# Nitrogen in chromium: what moves the solubility ceiling?

**Question.** A chromium layer is annealed in N₂ and can form Cr₂N. How does its largest equilibrium nitrogen content respond when one condition changes?

## The ceiling

Premises: ideal gas X₂ at pressure $p$; ideal dilute solution of X in M, mole fraction $x$; one stoichiometric compound M$_a$X$_b$. Reference states: pure M, and X₂ at $p_0$ = 1 bar.

Per mole of X, gas and solution have equal chemical potential:

$$\mu=\tfrac12RT\ln(p/p_0)=\Delta G_s+RT\ln x,$$

where $\Delta G_s$ is the standard free energy of solution. Hence

$$x=K_s\sqrt{p/p_0},\qquad K_s=e^{-\Delta G_s/RT}.$$

Let $\Delta G_f$ be the standard formation free energy per mole of compound and $\alpha$ the activity of M. The reaction $a\,\mathrm M+\tfrac b2\mathrm X_2\to\mathrm M_a\mathrm X_b$ has

$$\Delta G=\Delta G_f-aRT\ln\alpha-b\mu.$$

This vanishes at

$$p^*=p_0\,\alpha^{-2a/b}e^{2\Delta G_f/bRT}.$$

Above $p^*$, $\Delta G<0$ and the metal converts to compound. The ceiling is therefore $K_s\sqrt{p^*/p_0}$. For nearly pure metal ($\alpha=1$),

$$\boxed{x_{\rm sat}=K_s\,e^{\Delta G_f/bRT}}$$

## Model

For Cr₂N, $a=2$ and $b=1$. Write each standard free energy as $\Delta H-T\Delta S$, with assumed, temperature-independent parameters:

- Solution: $\Delta H_s$ = −20 kJ/mol, $\Delta S_s$ = −45 J/(mol K).
- Formation: $\Delta H_f$ = −110 kJ/mol, $\Delta S_f$ = −60 J/(mol K).

All results below are the model's. At 1200 K, $K_s$ = 0.0331, $p^*$ = 49.2 Pa and $x_{\rm sat}$ = 7.34 × 10⁻⁴. Keeping $\alpha=1-x$ would raise the ceiling by 0.15 %.

## Predictions by reasoning

1. **Raise the pressure from 20 to 80 Pa.** The ceiling contains no $p$ and stays put. The square-root law would double $x$, but $p^*$ is crossed first.

2. **Heat to 1300 K.** Dissolution from the gas is exothermic, so $K_s$ falls. Transferring nitrogen from nitride to metal costs $Q=\Delta H_s-\Delta H_f/b$ = 90 kJ/mol, so the ceiling rises: $d\ln x_{\rm sat}/dT=Q/RT^2$. Between $T$ and $T'$ the factor is $\exp[(Q/R)(1/T-1/T')]$.

3. **Destabilise the nitride** by an assumed stored energy $\delta$ = 5 kJ/mol. Its formation needs a higher $\mu$, so $p^*$ rises and the ceiling gains $e^{\delta/bRT}$.

4. **Bind dissolved nitrogen more strongly,** lowering $\Delta G_s$ by $\delta$. The threshold $p^*$ is untouched; $K_s$ and the ceiling both gain $e^{\delta/RT}$.

5. **Lower the chromium activity** to an assumed 0.9 by alloying, with $K_s$ and the nitride unchanged. Chromium becomes harder to withdraw from the metal, so the ceiling gains $\alpha^{-a/b}$.

6. **Activate the gas,** modelled as adding $\delta$ to $\mu$ at fixed $p$. In effect $\Delta G_s$ drops by $\delta$ and $\Delta G_f$ by $b\delta$. The shifts cancel in $x_{\rm sat}$: the same ceiling is reached at lower pressure.

## Calculation

Entries are new value divided by old.

| Change | $K_s$ | $p^*$ | $x_{\rm sat}$ |
|---|---|---|---|
| 1. Higher pressure | 1 | 1 | 1 |
| 2. Heating | 0.857 | 5.45 | 2.00 |
| 3. Less stable nitride | 1 | 2.72 | 1.65 |
| 4. Stronger binding | 1.65 | 1 | 1.65 |
| 5. Lower activity | 1 | 1.52 | 1.23 |
| 6. Activated gas | 1.65 | 0.367 | 1 |

In change 1, $x$ climbs from 4.68 × 10⁻⁴ to the ceiling, a factor of 1.57 instead of 2. Further nitrogen uptake converts metal to Cr₂N, while the metal remaining in local equilibrium with the nitride holds $x_{\rm sat}$.

Does a change that dissolves more nitrogen at low pressure also raise the ceiling? The plot shows $x$ in the metal against $p$ for $\alpha=1$, at 1200 K (1300 K for heating) and with $\delta$ = 5 kJ/mol: each curve rises as $\sqrt p$ up to its own $p^*$ and then stays at its ceiling. Stronger binding and activated gas raise $x$ equally at low pressure, but only stronger binding lifts the ceiling, while heating lowers $x$ at low pressure and yet raises the ceiling by a factor of 2.00.

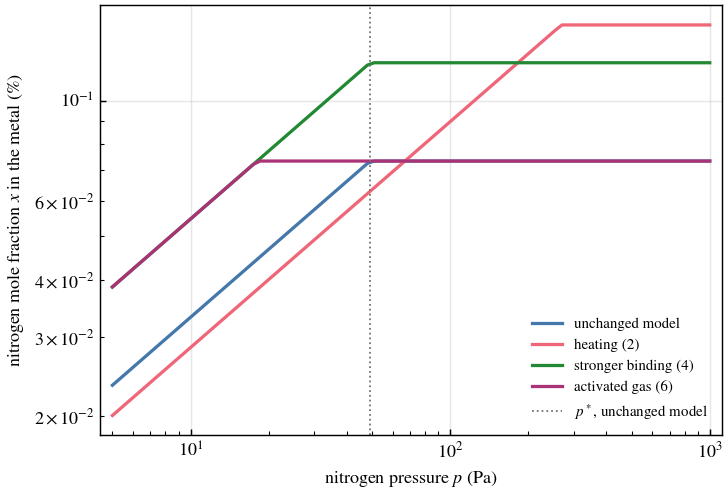

